# From image residual to wavefront error

**Nilufar:** This plot gives us a calibration. We compute the mismatch $E$ from image amplitudes, normalised to unit total intensity, and read off the pupil error in nanometres. Near the truth, the curves for one image and for three planes both climb almost along the dotted line.

**Tomás:** I don't think it shows a calibration. You can go from nanometres to $E$ there, but not back.

**Nilufar:** For the single image, the twin spoils it, agreed. This simulated EUV lens has only astigmatism and spherical aberration, both even, so one focused image can't tell their sign. But that is a known twofold ambiguity. Choose the correct sign and the rising half of the blue curve converts $E$ into an error.

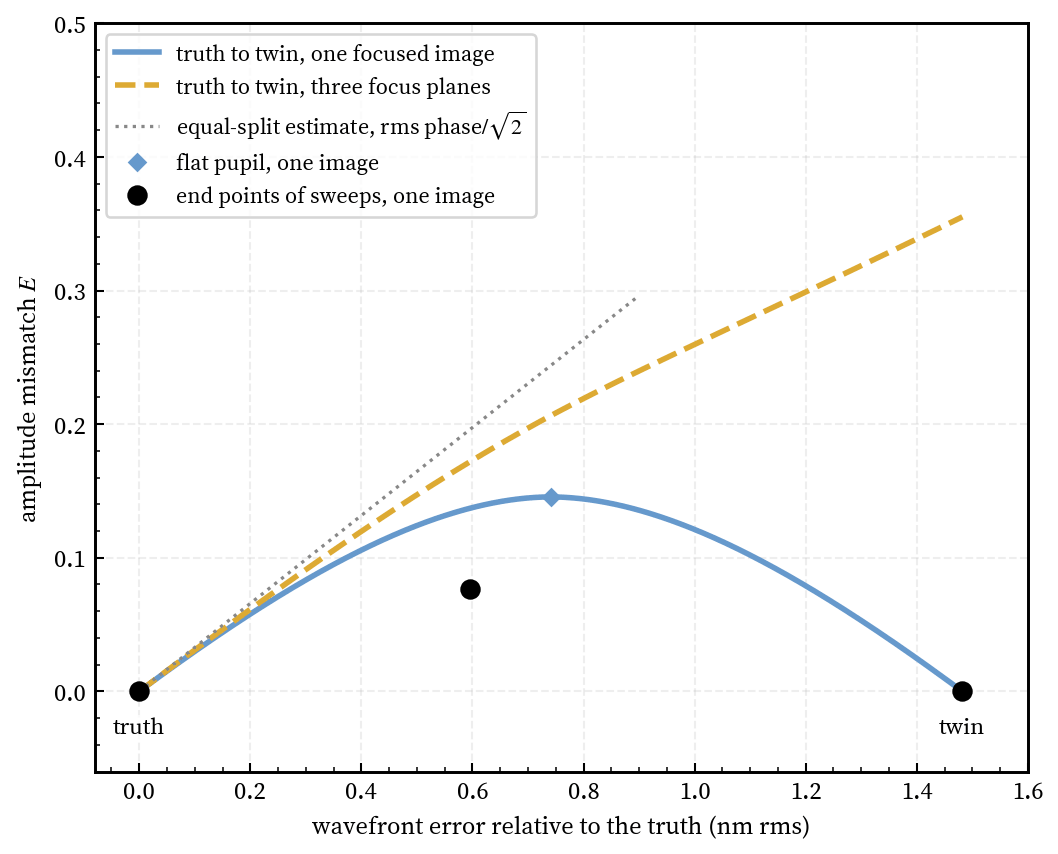

**Tomás:** Then convert the black point that has no label. Its height is about 0.077. Go left from it to the rising blue curve.

**Nilufar:** I land near 0.27 nm.

**Tomás:** Now go straight down from the point itself.

**Nilufar:** More than twice as far out. And it isn't the twin. Could it be a run stopped too early?

**Tomás:** No. It is a local minimum: small random phase kicks die away and the sweeps return to it. One of sixteen random starts ended there, with noise-free data. The blue curve follows a single line through a space of 97 pixel phases, and this point lies off that line.

**Nilufar:** So I withdraw the calibration. Does $E$ then say anything about nanometres?

**Tomás:** It sets a floor. The transform from pupil to image preserves distances between fields, and discarding the image phases can only shorten them. In the pupil, with uniform modulus, the distance between two fields is at most their rms phase difference. With $W$ the rms wavefront error and $\lambda = 13.5$ nm,

$$E \le \frac{2\pi W}{\lambda}, \qquad\text{so}\qquad W \ge \frac{\lambda E}{2\pi}.$$

**Nilufar:** For the black point that gives $13.5\times0.077/2\pi \approx 0.17$ nm. True, and far too kind to it. But the dotted line isn't this limit?

**Tomás:** No, the limit is steeper by $\sqrt2$. The dotted line assumes that half of the squared phase error shows up in the amplitudes. At 0.2 nm the rms phase is 0.093 rad, and blue reads about 0.058. Square the ratio.

**Nilufar:** 0.39. So about two fifths of the squared error is visible in one image, for this aberration and this step.

**Tomás:** And at the twin, none of it.

**Nilufar:** With three planes, the dashed curve ends near 0.36 there. The floor becomes about 0.77 nm, roughly half the twin's real distance. So the extra planes expose the twin, yet the residual still understates how wrong it is.

**Tomás:** Which is how I'd report it: a large $E$ on clean data proves a large wavefront error. A small $E$ proves nothing until you know which valley you are in.